## How the range limit of an ultrasonic level gauge responds to change

**Lecturer:** A transducer on the floor of a water tank sends a pulse with carrier frequency $f_0$ = 1 MHz to the surface, a height $L$ = 2 m above it. The echo returns after a delay $\tau=2L/c$. We represent the water by a uniform model liquid with an assumed sound speed $c$ = 1500 m/s, known to the gauge. How does the limit on the scatter of the reading respond when we change one thing at a time? Predict the sign and size first, then calculate.

**Student:** Why should there be a limit? With a fine enough clock, can't I time the echo as closely as I like?

**Lecturer:** Noise disturbs the waveform you are timing. Let the recorded voltage be $x(t)=s(t-\tau)+n(t)$. The echo $s$ is real, smooth and known, and the delay is the sole unknown. The noise is Gaussian and white, with zero mean and one-sided density $N_0$, so $\langle n(t)n(t')\rangle=(N_0/2)\,\delta(t-t')$. All integrals run over the whole axis, and both the energy $E=\int s^2dt$ and $\int\dot s^2dt$ are finite.

Up to terms independent of $\tau$, the log-likelihood is $(2/N_0)\int x(t)\,s(t-\tau)\,dt$. Because $\int s\dot s\,dt=0$, its derivative at the true delay is $-(2/N_0)\int n(t)\,\dot s(t-\tau)\,dt$. The variance of this derivative is the Fisher information,

$$J=\frac{2}{N_0}\int\dot s^2dt=\frac{2E}{N_0}\,(2\pi F_{\rm rms})^2,\qquad F_{\rm rms}^2=\frac{\int f^2|S(f)|^2df}{\int|S(f)|^2df}.$$

The second form follows from Parseval's theorem, with $S(f)=\int s(t)\,e^{-2\pi ift}dt$. By the Cramér–Rao inequality, an unbiased delay estimate has variance at least $1/J$. Since $L=c\tau/2$, an unbiased range estimate has a standard deviation of at least

$$\sigma=\frac{c}{4\pi F_{\rm rms}\sqrt{2E/N_0}}.$$

**Student:** You measure the rms frequency from zero. Shouldn't it be the bandwidth about the carrier?

**Lecturer:** A delay multiplies each Fourier component by $e^{-2\pi if\tau}$. Its phase responds in proportion to the whole frequency $f$, and a known waveform lets us use that phase.

### The starting point

**Lecturer:** Take the model echo $s(t)=A\,e^{-t^2/2T^2}\cos 2\pi f_0t$. Gaussian integrals give

$$E=\frac{\sqrt\pi}{2}A^2T\,(1+q),\qquad F_{\rm rms}^2=\frac{f_0^2}{1+q}+B^2,$$

where $q=e^{-(2\pi f_0T)^2}$, and $B=1/(2\sqrt2\,\pi T)$ is the rms width of each spectral lobe about its centre.

Assume $A$ = 100 µV, $T$ = 2 µs and $N_0$ = 1.0 × 10⁻¹⁶ V²/Hz, so that all our numbers belong to this model. Then $q$ = 2.6 × 10⁻⁶⁹. None of our changes increases $q$, so we set it to zero. We find $B$ = 56.3 kHz, $F_{\rm rms}$ = 1.002 MHz and $2E/N_0$ = 354, which give the starting bound $\sigma_0$ = 6.33 µm.

Since $B$ is less than a tenth of $f_0$, make your predictions with $F_{\rm rms}\approx f_0$:

$$\sigma\propto\frac{c\,\sqrt{N_0}}{A\,f_0\sqrt T}.$$

The calculation will keep $B$.

### Amplitude, noise and pulse length

**Student:** Doubling the echo amplitude quadruples the energy. Don't I gain a factor of four?

**Lecturer:** The information quadruples, but $\sigma$ goes as its inverse square root and therefore halves. By the same rule, doubling $N_0$ raises $\sigma$ by $\sqrt2$.

**Student:** Now double $T$ at fixed amplitude. A longer pulse is harder to locate, so the bound must rise.

**Lecturer:** It falls. The information is the integral of the squared slope. The carrier cycles keep their steepness, and there are twice as many of them under the envelope. Predict a factor $1/\sqrt2$. The calculated factor should be slightly larger, because halving $B$ lowers $F_{\rm rms}$.

### Depth and carrier frequency

**Student:** The depth doesn't appear in the bound. Is a fuller tank measured just as well?

**Lecturer:** Depth enters through the echo. Assume spherical spreading, a fixed reflection coefficient, a transducer response independent of frequency, and an amplitude absorption coefficient $af_0^2$ applied to the pulse as a whole. Over the path $2L$,

$$A\propto\frac{e^{-\gamma}}{L},\qquad\gamma=2af_0^2L.$$

This law sets the echo in each case; the gauge draws no range information from the echo's strength. With an assumed $a$ = 2.5 × 10⁻¹⁴ s²/m, the starting exponent is $\gamma_0$ = 0.10. Doubling $L$ halves the amplitude by spreading and adds another $\gamma_0$ to the exponent. The bound rises by $2e^{\gamma_0}$.

**Student:** Then I bring the bound back down by raising the carrier. It goes as $1/f_0$, so a higher carrier gives a lower bound.

**Lecturer:** The bound does fall in that way at fixed received amplitude. At fixed drive, multiplying the carrier by $m$ also multiplies $\gamma$ by $m^2$, so the predicted factor is

$$\frac{\sigma}{\sigma_0}\approx\frac{e^{(m^2-1)\gamma_0}}{m}.$$

In our tank, doubling the carrier lowers the bound and quadrupling it raises the bound.

**Student:** Where does the trend turn?

**Lecturer:** At fixed $T$ and $L$, $\ln\sigma=2af_0^2L-\tfrac12\ln(f_0^2+B^2)+\text{const}$. Its derivative with respect to $f_0$ changes from negative to positive at

$$f_0^2+B^2=\frac{1}{4aL}.$$

The bound is thus least at a carrier of 2.24 MHz, where $\sigma$ = 4.23 µm. The sign of the response also depends on depth. Doubling our original carrier stops lowering the bound when $e^{6af_0^2L}$ equals the gain in $F_{\rm rms}$, which happens at $L$ = 4.61 m.

The plot below shows $\sigma$ against the carrier frequency, with $T$ and $N_0$ at their starting values. With the received amplitude held at 100 µV the bound keeps falling, but at fixed drive in our 2 m tank absorption turns it upward beyond 2.24 MHz. With the same drive and a depth of 4.61 m, the whole curve lies higher and its minimum moves down to 1.47 MHz, so that carriers of 1 and 2 MHz give the same bound.

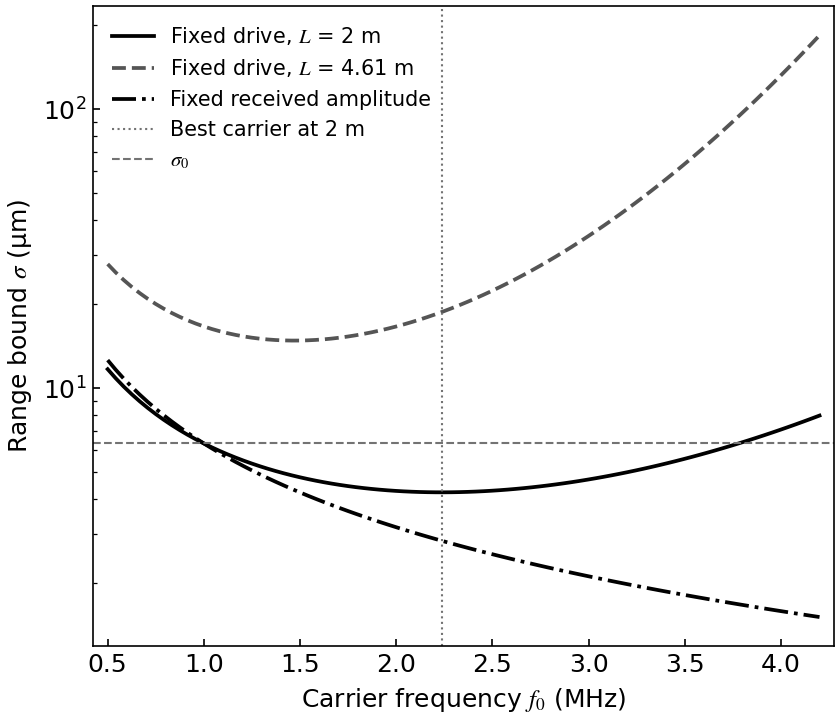

### Knowledge of the echo

**Student:** All this rests on knowing where the carrier cycles sit under the envelope. What if the transducer adds an unknown phase?

**Lecturer:** Then the cosine becomes $\cos[2\pi f_0(t-\tau)+\varphi]$, and there are two unknowns. The Fisher matrix has entries $(2/N_0)\int\partial_i s\,\partial_j s\,dt$. In the order $(\tau,\varphi)$, with $q$ set to zero,

$$\mathbf J=\frac{2E}{N_0}\begin{pmatrix}4\pi^2(f_0^2+B^2)&-2\pi f_0\\-2\pi f_0&1\end{pmatrix}.$$

The delay variance is now bounded by $(\mathbf J^{-1})_{\tau\tau}=1/[(2E/N_0)\,4\pi^2B^2]$, so the range bound becomes

$$\sigma_\varphi=\frac{c}{4\pi B\sqrt{2E/N_0}}.$$

A shift of the carrier can be absorbed into $\varphi$, which leaves the envelope to carry the timing. Predict a rise by about $f_0/B$.

**Student:** So my bandwidth objection holds in that case. Does my objection to long pulses hold too?

**Lecturer:** It does. At fixed amplitude $B\propto1/T$ and $E\propto T$, so $\sigma_\varphi\propto\sqrt T$. Doubling $T$ raises this bound from 113 µm to 159 µm. The same change has opposite signs with the phase known and unknown.

### The calculation

**Lecturer:** Now recompute $E$ and the relevant frequency for each change, keeping $B$.

| Single change | Rule | Predicted factor | Calculated factor | Bound (µm) |
|---|---|---|---|---|
| Amplitude doubled | $1/2$ | 0.500 | 0.500 | 3.16 |
| Noise density doubled | $\sqrt2$ | 1.414 | 1.414 | 8.95 |
| Pulse length doubled | $1/\sqrt2$ | 0.707 | 0.708 | 4.48 |
| Depth doubled | $2e^{\gamma_0}$ | 2.210 | 2.210 | 14.0 |
| Carrier doubled | $e^{3\gamma_0}/2$ | 0.675 | 0.676 | 4.28 |
| Carrier quadrupled | $e^{15\gamma_0}/4$ | 1.120 | 1.122 | 7.10 |
| Phase unknown | $f_0/B$ | 17.77 | 17.80 | 113 |

Every prediction has the right sign and lies within one percent of the calculated factor.

**Student:** One more change. Let the sound speed rise by a fraction $\epsilon$ = 0.1 percent, with the echo shape and strength fixed. The bound rises by that same fraction. Can I therefore ignore the change?

**Lecturer:** The bound describes a gauge that knows the new speed. If the gauge keeps the old value, an unbiased delay estimate gives a mean reading of $L/(1+\epsilon)$. That reading is low by $L\epsilon/(1+\epsilon)$ = 2.00 mm, which is 316 times $\sigma_0$. This bias contains neither $E$ nor $N_0$, so a stronger echo lowers the bound on the scatter and leaves the bias unchanged.